\section{Quarter-power frequency law near static pull-in}

A resonant electrometer converts charge into a change of mechanical frequency. In the design considered here, a movable plate is biased near the voltage at which electrostatic attraction defeats the spring. For bias voltage $V$ just below the static pull-in voltage $V_{\mathrm{PI}}$, the derivation below gives
\begin{equation}
f\simeq f_0\left[6\left(1-\frac{V}{V_{\mathrm{PI}}}\right)\right]^{1/4},
\end{equation}
where $f_0$ is the frequency at zero bias. The symbol $\simeq$ means that the ratio of the two sides tends to 1 as $V$ approaches $V_{\mathrm{PI}}$ from below.

\subsection{Premises and conventions}

The model has one degree of freedom. A rigid plate of effective mass $m$ hangs on a linear spring of stiffness $k$ and faces a fixed parallel electrode of area $A$. The gap is $g$ when no voltage is applied. The displacement $x$ is positive toward the fixed electrode, so the instantaneous gap is $g-x$, with $0\le x<g$ at equilibrium.

The field in the gap is uniform, fringing is omitted, and the gap has permittivity $\varepsilon_0$. The capacitance is therefore
\begin{equation}
C(x)=\frac{\varepsilon_0A}{g-x}.
\end{equation}
An ideal source holds the voltage at $V>0$ while the plate moves. Damping and all forces other than the spring force and the electrostatic force are absent. The frequency $f$ is that of oscillation about a stable equilibrium in the limit of vanishing amplitude.

\subsection{Force at fixed voltage}

Let the plate move slowly by $dx$. The charge $Q=CV$ changes by $V\,dC$, so the source delivers the work $V\,dQ=V^2dC$. The field energy $CV^2/2$ grows by $V^2dC/2$. Energy conservation assigns the remaining $V^2dC/2$ to mechanical work $F_e\,dx$, and hence
\begin{equation}
F_e=\frac{V^2}{2}\frac{dC}{dx}
=\frac{\varepsilon_0AV^2}{2(g-x)^2}.
\end{equation}
This force is positive and pulls the plate toward the electrode. Newton's law becomes
\begin{equation}
m\ddot x=-kx+\frac{\varepsilon_0AV^2}{2(g-x)^2}.
\end{equation}
The right side is the negative derivative of the potential
\begin{equation}
U(x)=\frac{kx^2}{2}-\frac{\varepsilon_0AV^2}{2(g-x)}.
\end{equation}
The minus sign in front of the electrical term accounts for the work of the source. Minima of $U$ are the stable equilibria at fixed voltage.

\subsection{Equilibrium and the pull-in voltage}

At equilibrium the acceleration vanishes. With the scaled displacement $u=x/g$, the force balance reads
\begin{equation}
u(1-u)^2=\frac{\varepsilon_0AV^2}{2kg^3}.
\end{equation}
The left side depends on position and the right side on voltage. Let $h(u)=u(1-u)^2$. Its derivative is
\begin{equation}
h'(u)=(1-u)^2-2u(1-u)=(1-u)(1-3u).
\end{equation}
On $0\le u<1$, the function $h$ rises from zero until $u=1/3$ and then falls toward zero. Its maximum is
\begin{equation}
h\!\left(\tfrac13\right)=\frac13\left(\frac23\right)^2=\frac4{27}.
\end{equation}
An equilibrium exists as long as the right side of the force balance does not exceed this maximum. Equality defines the static pull-in voltage:
\begin{equation}
\frac{\varepsilon_0AV_{\mathrm{PI}}^2}{2kg^3}=\frac4{27}
\quad\Longrightarrow\quad
V_{\mathrm{PI}}=\sqrt{\frac{8kg^3}{27\varepsilon_0A}}.
\end{equation}
Dividing the voltage by this value removes all device parameters from the balance:
\begin{equation}
u(1-u)^2=\frac4{27}v^2,\qquad v=\frac{V}{V_{\mathrm{PI}}}.
\end{equation}
For $0<v<1$ there are two solutions, one on each side of $u=1/3$. They merge at $v=1$.

\subsection{Stiffness and small-oscillation frequency}

Write $x=x_s+\xi$, where $x_s=gu$ is an equilibrium and $\xi$ is a small displacement from it. The constant forces cancel. The first-order terms give
\begin{equation}
m\ddot\xi+k_{\mathrm{eff}}\xi=0,\qquad
k_{\mathrm{eff}}=U''(x_s)=k-\frac{\varepsilon_0AV^2}{(g-x_s)^3}.
\end{equation}
The electrical force grows as the gap closes, and this growth subtracts from the spring stiffness. The force balance supplies $\varepsilon_0AV^2=2kg^3u(1-u)^2$. Substitution gives
\begin{equation}
\kappa\equiv\frac{k_{\mathrm{eff}}}{k}
=1-\frac{2u}{1-u}=\frac{1-3u}{1-u}.
\end{equation}
For $u<1/3$ the stiffness is positive and the equilibrium is stable. For $u>1/3$ it is negative and the equilibrium is unstable. The resonator therefore operates on the branch with $u<1/3$, where
\begin{equation}
f=\frac1{2\pi}\sqrt{\frac{k_{\mathrm{eff}}}{m}}=f_0\sqrt\kappa,
\qquad f_0=\frac1{2\pi}\sqrt{\frac km}.
\end{equation}
The remaining task is to express $\kappa$ through the distance of the voltage from pull-in.

\subsection{Expansion about pull-in}

Define two positive distances, one in voltage and one in position:
\begin{equation}
\epsilon=1-v=1-\frac{V}{V_{\mathrm{PI}}},\qquad
\delta=\frac13-u.
\end{equation}
With $u=1/3-\delta$, the left side of the scaled balance is
\begin{align}
\left(\frac13-\delta\right)\left(\frac23+\delta\right)^2
&=\left(\frac13-\delta\right)\left(\frac49+\frac{4\delta}{3}+\delta^2\right)\\
&=\frac4{27}-\delta^2-\delta^3.
\end{align}
The terms linear in $\delta$ cancel because $h$ has its maximum at $u=1/3$. On the voltage side, $1-v^2=1-(1-\epsilon)^2=\epsilon(2-\epsilon)$. The balance becomes
\begin{equation}
\delta^2(1+\delta)=\frac4{27}\,\epsilon(2-\epsilon).
\end{equation}
This relation contains no approximation within the model.

Since $1+\delta>1$ and $2-\epsilon<2$, it implies $\delta^2<8\epsilon/27$. Thus $\delta$ tends to zero with $\epsilon$. Dividing the relation by $8\epsilon/27$ gives
\begin{equation}
\frac{\delta^2}{8\epsilon/27}=\frac{1-\epsilon/2}{1+\delta}\longrightarrow1.
\end{equation}
Taking the positive root, which belongs to the stable branch, yields
\begin{equation}
\delta\simeq\sqrt{\frac{8\epsilon}{27}}.
\end{equation}
The stiffness in terms of $\delta$ is
\begin{equation}
\kappa=\frac{3\delta}{2/3+\delta}=\frac{9\delta}{2+3\delta}
\simeq\frac92\,\delta.
\end{equation}
Combining the last two results gives
\begin{equation}
\kappa\simeq\frac92\sqrt{\frac{8\epsilon}{27}}
=\sqrt{\frac{81}{4}\cdot\frac{8\epsilon}{27}}
=\sqrt{6\epsilon}.
\end{equation}
Because $f=f_0\sqrt\kappa$, a second square root produces the quarter power:
\begin{equation}
f\simeq f_0(6\epsilon)^{1/4}
=f_0\left[6\left(1-\frac{V}{V_{\mathrm{PI}}}\right)\right]^{1/4}.
\end{equation}
The first square root comes from the quadratic maximum of $h$, which makes the position distance proportional to $\sqrt\epsilon$. The second comes from the relation between stiffness and frequency.

\subsection{Sign and size of the first correction}

Two inequalities fix the sign of the error. From $\kappa=9\delta/(2+3\delta)<9\delta/2$ and $\delta<\sqrt{8\epsilon/27}$ it follows that $\kappa<\sqrt{6\epsilon}$. The leading law therefore lies above the model's frequency for every $0<\epsilon<1$.

To find the first correction, set $s=\sqrt{8\epsilon/27}$. Since $\epsilon$ is of order $s^2$, the balance gives
\begin{equation}
\delta=s\sqrt{\frac{1-\epsilon/2}{1+\delta}}
=s-\frac{s^2}{2}+O(s^3).
\end{equation}
Expanding the stiffness to the same order yields
\begin{align}
\kappa&=\frac92\left(\delta-\frac32\delta^2\right)+O(\delta^3)\\
&=\frac92\left(s-\frac{s^2}{2}-\frac{3s^2}{2}\right)+O(s^3)
=\frac92\,s(1-2s)+O(s^3).
\end{align}
The square root of $1-2s$ is $1-s$ to first order. With $s=(2/9)\sqrt{6\epsilon}$, the frequency is
\begin{equation}
f=f_0(6\epsilon)^{1/4}\left[1-\frac29\sqrt{6\epsilon}+O(\epsilon)\right].
\end{equation}
The relative correction falls as the square root of the voltage distance. Reducing it by a factor of 10 requires a value of $\epsilon$ smaller by a factor of 100.

\subsection{Closed form on the stable branch}

The cubic balance can also be solved without expansion. Put $w=1-u$, so that $w^2(1-w)=4v^2/27$, and try
\begin{equation}
w=\frac{1+2\cos\varphi}{3}.
\end{equation}
Multiplying out and using $\cos3\varphi=4\cos^3\varphi-3\cos\varphi$ gives
\begin{equation}
w^2(1-w)=\frac{2}{27}\left(1-\cos3\varphi\right)
=\frac4{27}\sin^2\frac{3\varphi}{2}.
\end{equation}
The balance is satisfied by $\sin(3\varphi/2)=v$, or $\varphi=(2/3)\arcsin v$. As $v$ runs from 0 to 1, $\varphi$ runs from 0 to $\pi/3$ and $u=1-w$ runs from 0 to $1/3$. This is the stable branch. Inserting $u=(2-2\cos\varphi)/3$ into $\kappa$ gives
\begin{equation}
f=f_0\sqrt{\frac{3(2\cos\varphi-1)}{2\cos\varphi+1}},
\qquad \varphi=\frac23\arcsin\frac{V}{V_{\mathrm{PI}}}.
\end{equation}
This formula holds for $0\le V<V_{\mathrm{PI}}$ under the stated premises and provides a reference for the leading law.

The frequency ratio $f/f_0$ from the closed form and from the leading law is plotted against $\epsilon=1-V/V_{\mathrm{PI}}$ on logarithmic axes; no device parameter enters either curve. Toward pull-in, at the left, the closed form merges with the straight line of slope 1/4 that represents the leading law. Away from pull-in it bends below this line, and at zero bias, $\epsilon=1$, it reaches 1 where the leading law gives 1.57.

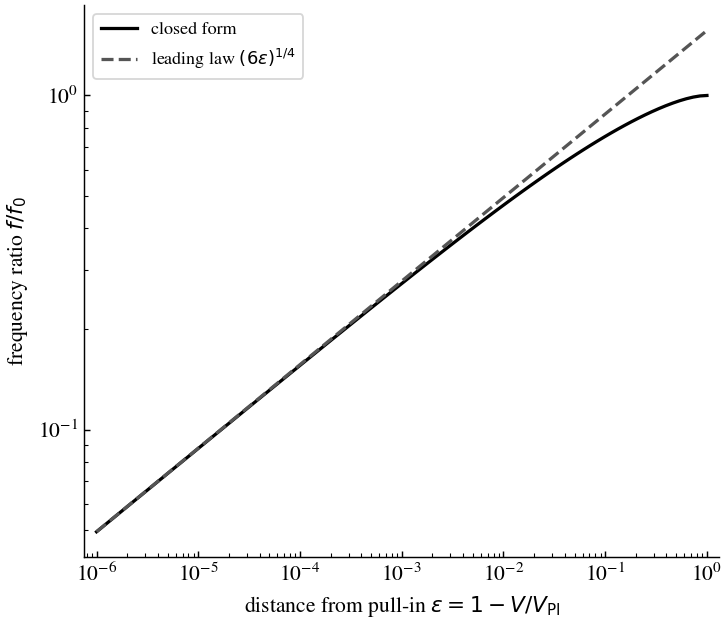

\subsection{Meaning of a small oscillation}

The allowed amplitude shrinks near pull-in. Let $\eta=\xi/g$. Dividing the total force by $kg$ and expanding it about equilibrium gives
\begin{equation}
\frac{F}{kg}=-\kappa\eta+\frac{3u}{(1-u)^2}\eta^2+O(\eta^3).
\end{equation}
The magnitude of the quadratic term relative to the linear term is
\begin{equation}
\rho=\frac{3u|\eta|}{(1-u)(1-3u)}\simeq\frac{|\eta|}{2\delta}.
\end{equation}
Linear motion requires $\rho\ll1$. The amplitude must therefore be small compared with $2g\delta$, which is to leading order the distance between the stable and the unstable equilibrium. This distance decreases as $\sqrt\epsilon$.

\subsection{Charge response of the electrometer}

Let a signal charge $q$ be collected on a separate capacitor $C_s$. An ideal summing buffer adds the resulting voltage to a fixed bias $V_B$ and drives the actuator with
\begin{equation}
V=V_B+\frac{q}{C_s}.
\end{equation}
The buffer output does not depend on the plate motion, so the fixed-voltage premise is retained. The charge is held constant during each frequency measurement, and the plate oscillates about the equilibrium that belongs to the new voltage.

The slope follows from the relation between $\delta$ and $\epsilon$. Differentiating that relation gives
\begin{equation}
\frac{d\delta}{d\epsilon}=\frac{8}{27}\,\frac{1-\epsilon}{\delta(2+3\delta)}.
\end{equation}
From $\ln f=\ln f_0+\tfrac12\ln\kappa$ and $\kappa=9\delta/(2+3\delta)$,
\begin{equation}
\frac{d\ln f}{d\delta}
=\frac12\left(\frac1\delta-\frac{3}{2+3\delta}\right)
=\frac1{\delta(2+3\delta)}.
\end{equation}
Multiplying the two derivatives and replacing $\delta^2$ by means of the balance leads to
\begin{equation}
\frac{d\ln f}{d\epsilon}
=\frac{2(1-\epsilon)(1+\delta)}{\epsilon(2-\epsilon)(2+3\delta)^2}
\simeq\frac1{4\epsilon}.
\end{equation}
The limit confirms that the leading law may be differentiated here. Since $d\epsilon/dq=-1/(C_sV_{\mathrm{PI}})$, the charge sensitivity is
\begin{equation}
\frac{df}{dq}\simeq-\frac{f}{4C_s(V_{\mathrm{PI}}-V)}.
\end{equation}
A positive charge raises the voltage and lowers the frequency. Because $f$ itself varies as $\epsilon^{1/4}$, the magnitude of the sensitivity varies as $\epsilon^{-3/4}$. The charge that brings the equilibrium to static pull-in is
\begin{equation}
q_{\mathrm{PI}}=C_s(V_{\mathrm{PI}}-V_B).
\end{equation}
Biasing closer to $V_{\mathrm{PI}}$ thus raises the sensitivity and reduces the range of positive charge.

\subsection{Numerical illustration}

Consider a model electrometer with an assumed effective mass of 2 × 10⁻¹⁰ kg, an assumed spring stiffness of 5 N/m, an assumed square electrode of side 200 $\mu$m and an assumed gap of 2 $\mu$m. The assumed collecting capacitance is 1 pF. The results describe this model.

The unbiased frequency and the pull-in voltage are
\begin{equation}
f_0=25.16\ \mathrm{kHz},\qquad
V_{\mathrm{PI}}=5.785\ \mathrm{V}.
\end{equation}
Choose the bias so that $\epsilon=0.001$. It then lies 5.78 mV below pull-in. The quarter-power law gives
\begin{equation}
f\simeq f_0(6\epsilon)^{1/4}=7.004\ \mathrm{kHz}.
\end{equation}
Including the first correction changes this to 6.883 kHz, while the closed form gives 6.886 kHz. The leading law is higher than the closed form by 1.7 percent, with the sign derived above.

The equilibrium displacement is 0.3163 of the gap. Keeping the quadratic force term at or below a fraction $\rho=0.01$ of the linear term limits the amplitude to 0.738 nm.

Now add a positive signal of 100 elementary charges. The actuator voltage rises by 0.0160 mV. The leading sensitivity predicts a frequency decrease of 4.85 Hz. Evaluating the closed form before and after the charge is added gives a decrease of 4.61 Hz. Static pull-in would require a charge of 3.61 × 10⁴ elementary charges at this bias.